\section*{Oxide growth on stored nickel pads}

\subsection*{Problem}

I have nickel pads stripped of most of their oxide and stored in dry air at $25\,^{\circ}\mathrm{C}$ before soldering. I want the oxide thickness $X$ after one hour, one day and $30$ days, and the longest storage time that keeps $X$ at or below a process limit $X_{\mathrm m}=1.2$ nm. I also want to know what driving voltage a straight-line plot of $1/X$ would return.

The model is Cabrera--Mott growth. Its premises are:
\begin{itemize}
\item The film is uniform and free of space charge, and a constant voltage $V>0$ across it gives the field $V/X$, directed from the metal to the outer surface.
\item Injection of nickel ions from the metal into the oxide sets the rate. Reverse jumps are left out, and every injected ion becomes oxide.
\item The injection barrier is symmetric, so its top lies at half the jump distance. I call this half distance $a$.
\end{itemize}

Data for the model:
\begin{itemize}
\item Assumed voltage $V=1$ V, assumed half jump distance $a=0.15$ nm, and assumed ion charge $q=2e$, with $e>0$ the elementary charge.
\item Assumed zero-field barrier $Q=1.4$ eV.
\item Assumed density of injection sites $n_{\mathrm s}=10\ \mathrm{nm^{-2}}$ and assumed oxide volume per nickel ion $\Omega=0.018\ \mathrm{nm^3}$.
\item Attempt frequency assumed equal to $k_{\mathrm B}\theta/h$, with the Debye temperature of nickel $\theta=450$ K (compiled value, Wikipedia; temperature not stated).
\item Assumed film left by the strip: $X_0=0.4$ nm.
\end{itemize}
The thicknesses and times below are therefore results of this model. In what follows $\ln$ is the natural logarithm.

\subsection*{Solution}

\paragraph{1. The rate equation.}
An ion that climbs to the barrier top moves a distance $a$ along the field. The field does the work $qaV/X$ on it, so the barrier falls from $Q$ to $Q-qaV/X$. Each site attempts the jump $\nu$ times per second, and each success adds a volume $\Omega$. Per unit area this gives
\begin{equation}
\frac{dX}{dt}=n_{\mathrm s}\Omega\nu\,
\exp\!\left(-\frac{Q-qaV/X}{k_{\mathrm B}T}\right)
=u\,e^{X_1/X},
\end{equation}
with
\begin{equation}
u=n_{\mathrm s}\Omega\nu\,e^{-Q/k_{\mathrm B}T},
\qquad
X_1=\frac{qaV}{k_{\mathrm B}T}.
\end{equation}
Here $u$ is the zero-field injection speed and $X_1$ is a length. The activated form needs a positive barrier. At the starting thickness the barrier is
\begin{equation}
Q-\frac{qaV}{X_0}=0.650\ \mathrm{eV},
\end{equation}
and it rises as the film thickens, so the condition holds throughout storage.

\paragraph{2. The two parameters.}
The temperature is $T=(25+273.15)\ \mathrm{K}=298.15$ K, hence $k_{\mathrm B}T=0.02569$ eV. The work product is $qaV=0.300$ eV\,nm, and
\begin{equation}
X_1=\frac{0.300\ \mathrm{eV\,nm}}{0.02569\ \mathrm{eV}}
=11.68\ \mathrm{nm}.
\end{equation}
The attempt frequency is $\nu=k_{\mathrm B}\theta/h=9.38\ \mathrm{ps^{-1}}$. The product $n_{\mathrm s}\Omega$ is a length, $0.180$ nm, and $Q/k_{\mathrm B}T=54.49$. Multiplying the length, the frequency and the Boltzmann factor gives
\begin{equation}
u=3.65 \times 10^{-12}\ \mathrm{nm\,s^{-1}}.
\end{equation}

\paragraph{3. Integration.}
I separate the variables and substitute $s=X_1/X'$, for which $dX'=-X_1\,ds/s^2$. With $x=X_1/X$ and $x_0=X_1/X_0$,
\begin{equation}
t=\frac1u\int_{X_0}^{X}e^{-X_1/X'}\,dX'
=\frac{X_1}{u}\bigl[J(x)-J(x_0)\bigr],
\qquad
J(x)=\int_x^\infty\frac{e^{-s}}{s^2}\,ds .
\end{equation}
One integration by parts expresses $J$ through the exponential integral $E_1$:
\begin{equation}
J(x)=\frac{e^{-x}}{x}-E_1(x),
\qquad
E_1(x)=\int_x^\infty\frac{e^{-s}}{s}\,ds .
\end{equation}
The starting film contributes $X_1J(x_0)/u=0.739$ ms. This is less than a millionth of an hour, so I drop it and write
\begin{equation}
t=\frac{X_1}{u}\,J\!\left(\frac{X_1}{X}\right).
\end{equation}

\paragraph{4. The thin-film law.}
Integrating by parts the other way gives
\begin{equation}
J(x)=\frac{e^{-x}}{x^2}-2\int_x^\infty\frac{e^{-s}}{s^3}\,ds .
\end{equation}
The last integral is positive. It is also smaller than $e^{-x}/x^3$, because $s^{-3}<x^{-3}$ inside the range. The ratio
\begin{equation}
g(x)=x^2e^{x}J(x)
\end{equation}
therefore obeys
\begin{equation}
1-\frac2x<g(x)<1 .
\end{equation}
For $X\ll X_1$ the variable $x$ is large and $g$ tends to 1. To leading order the growth law becomes
\begin{equation}
t\simeq\frac{X^2}{uX_1}\,e^{-X_1/X}.
\end{equation}
As a check I differentiate the right-hand side:
\begin{equation}
\frac{d}{dX}\left(\frac{X^2}{uX_1}e^{-X_1/X}\right)
=\frac{e^{-X_1/X}}{u}\left(1+\frac{2X}{X_1}\right).
\end{equation}
This is the reciprocal of the original rate, apart from a bracket that tends to 1 for $X\ll X_1$.

\paragraph{5. Thickness at a given time.}
In terms of $x$ the thin-film law reads $x^2e^x=X_1/(ut)$. The square root of both sides, divided by 2, is
\begin{equation}
\frac x2\,e^{x/2}=\frac12\sqrt{\frac{X_1}{ut}} .
\end{equation}
The principal Lambert function $W_0$ is defined for positive $y$ by $W_0(y)e^{W_0(y)}=y$, so
\begin{equation}
X\simeq\frac{X_1}{2\,W_0\!\left(\tfrac12\sqrt{X_1/(ut)}\right)} .
\end{equation}
For $30$ days, $t=2.59 \times 10^{6}$ s and $X_1/(ut)=1.23 \times 10^{6}$. The units cancel as nm/(nm\,s$^{-1}$\,s). The Lambert formula then gives $x=9.519$ and $X=1.227$ nm.

To remove the leading-order step I solve $J(x)=ut/X_1$ numerically for the same times:

\begin{center}
\begin{tabular}{lccc}
\hline
Storage time & $X$, thin-film law (nm) & $X$, full integral (nm) & $X/X_1$, full integral\\
\hline
1 hour & 0.7699 & 0.7752 & 0.0664\\
1 day & 0.9422 & 0.9516 & 0.0815\\
30 days & 1.227 & 1.246 & 0.107\\
\hline
\end{tabular}
\end{center}

The thin-film law gives the smaller thickness in each row. This follows from $g<1$: the law assigns too long a time to a given thickness, and hence too small a thickness to a given time.

\paragraph{6. Permitted storage time.}
At the limit, $X_1/X_{\mathrm m}=9.730$. The thin-film law gives
\begin{equation}
t_{\mathrm{thin}}=\frac{X_{\mathrm m}^2}{uX_1}e^{-X_1/X_{\mathrm m}}
=(3.38 \times 10^{10}\ \mathrm{s})\,e^{-9.730}
=2.01 \times 10^{6}\ \mathrm{s},
\end{equation}
which is $23.2$ days. The full integral multiplies this time by $g(X_1/X_{\mathrm m})=0.840$:
\begin{equation}
t_{\mathrm m}=\frac{X_1}{u}J\!\left(\frac{X_1}{X_{\mathrm m}}\right)
=1.69 \times 10^{6}\ \mathrm{s},
\end{equation}
or $19.5$ days. I use $t_{\mathrm m}$ as the storage limit, since $t_{\mathrm{thin}}$ would let the film grow past $X_{\mathrm m}$. The planned $30$ days exceed both values, so within the model the pads need an earlier soldering date or a second strip. A strip that returns the film to $X_0$ restarts the same growth curve.

\paragraph{7. The inverse logarithmic plot.}
From $t=(X_1/u)J(x)$ and $J'(x)=-e^{-x}/x^2$ I get
\begin{equation}
\frac{d\ln t}{dx}=\frac{J'(x)}{J(x)}=-\frac1{g(x)},
\qquad
\frac{d(1/X)}{d(-\ln t)}=\frac{g(x)}{X_1}.
\end{equation}
The slope of $1/X$ against $-\ln t$ lies between $(1-2/x)/X_1$ and $1/X_1$. For $X\ll X_1$ these bounds close up and the plot approaches a straight line of slope $1/X_1$. This is the inverse logarithmic law.

Suppose the full-integral thicknesses at 1 hour and $30$ days are my two readings. The line through them has the slope
\begin{equation}
m=\frac{1/X_{1\,\mathrm h}-1/X_{30\,\mathrm d}}{\ln(t_{30\,\mathrm d}/t_{1\,\mathrm h})}
=0.07409\ \mathrm{nm^{-1}} .
\end{equation}
Setting $m=1/X_1$ would return the voltage
\begin{equation}
V_{\mathrm{line}}=\frac{k_{\mathrm B}T}{qa\,m}=1.16\ \mathrm V,
\end{equation}
above the $1$ V put into the model. The excess has the sign required by $g<1$.

The bias goes away if I keep the integral. The ratio of the two times contains no $u$:
\begin{equation}
\frac{t_{1\,\mathrm h}}{t_{30\,\mathrm d}}
=\frac{J(X_1/X_{1\,\mathrm h})}{J(X_1/X_{30\,\mathrm d})} .
\end{equation}
Solving it for $X_1$ returns $11.68$ nm and, through $V=k_{\mathrm B}TX_1/(qa)$, the voltage $1$ V.

\paragraph{8. Sensitivity to the assumed barrier.}
$X_1$ does not contain $Q$, and $t_{\mathrm m}$ is proportional to $1/u$. A barrier lower by $\delta Q=0.05$ eV therefore divides the permitted time by
\begin{equation}
e^{\delta Q/k_{\mathrm B}T}=7.00,
\end{equation}
which leaves $2.79$ days. The thickness after $30$ days changes from $1.25$ nm to $1.50$ nm. The relative change in thickness is smaller than the relative change in permitted time, because $u$ enters $1/X$ through a logarithm at leading order.

How long can the pads be stored before the oxide reaches $X_{\mathrm m}$, and how much does the answer depend on the assumed barrier? The plot shows the full-integral thickness against storage time for $Q=1.4$ eV and $Q=1.35$ eV, with $V=1$ V, a temperature of $25\,^{\circ}\mathrm{C}$ and the other data held fixed. The curve for the higher barrier crosses the limit at $19.5$ days, and the one for the lower barrier already at $2.79$ days.

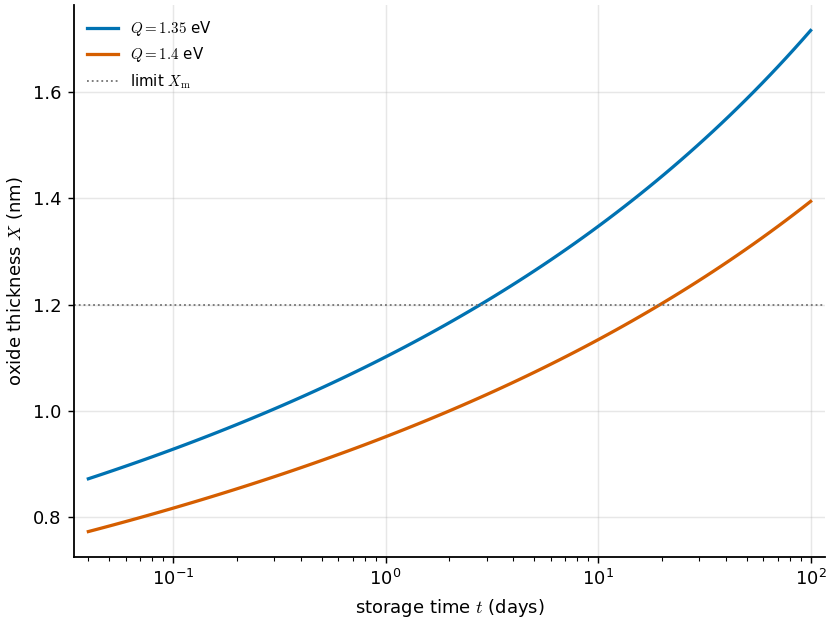

\subsection*{Answer}

For the assumed parameters the oxide is $0.775$ nm thick after one hour, $0.952$ nm after one day and $1.25$ nm after $30$ days. The $1.2$ nm limit is reached after $19.5$ days. A straight line through the first and last points in the inverse logarithmic plot reads the driving voltage as $1.16$ V instead of $1$ V.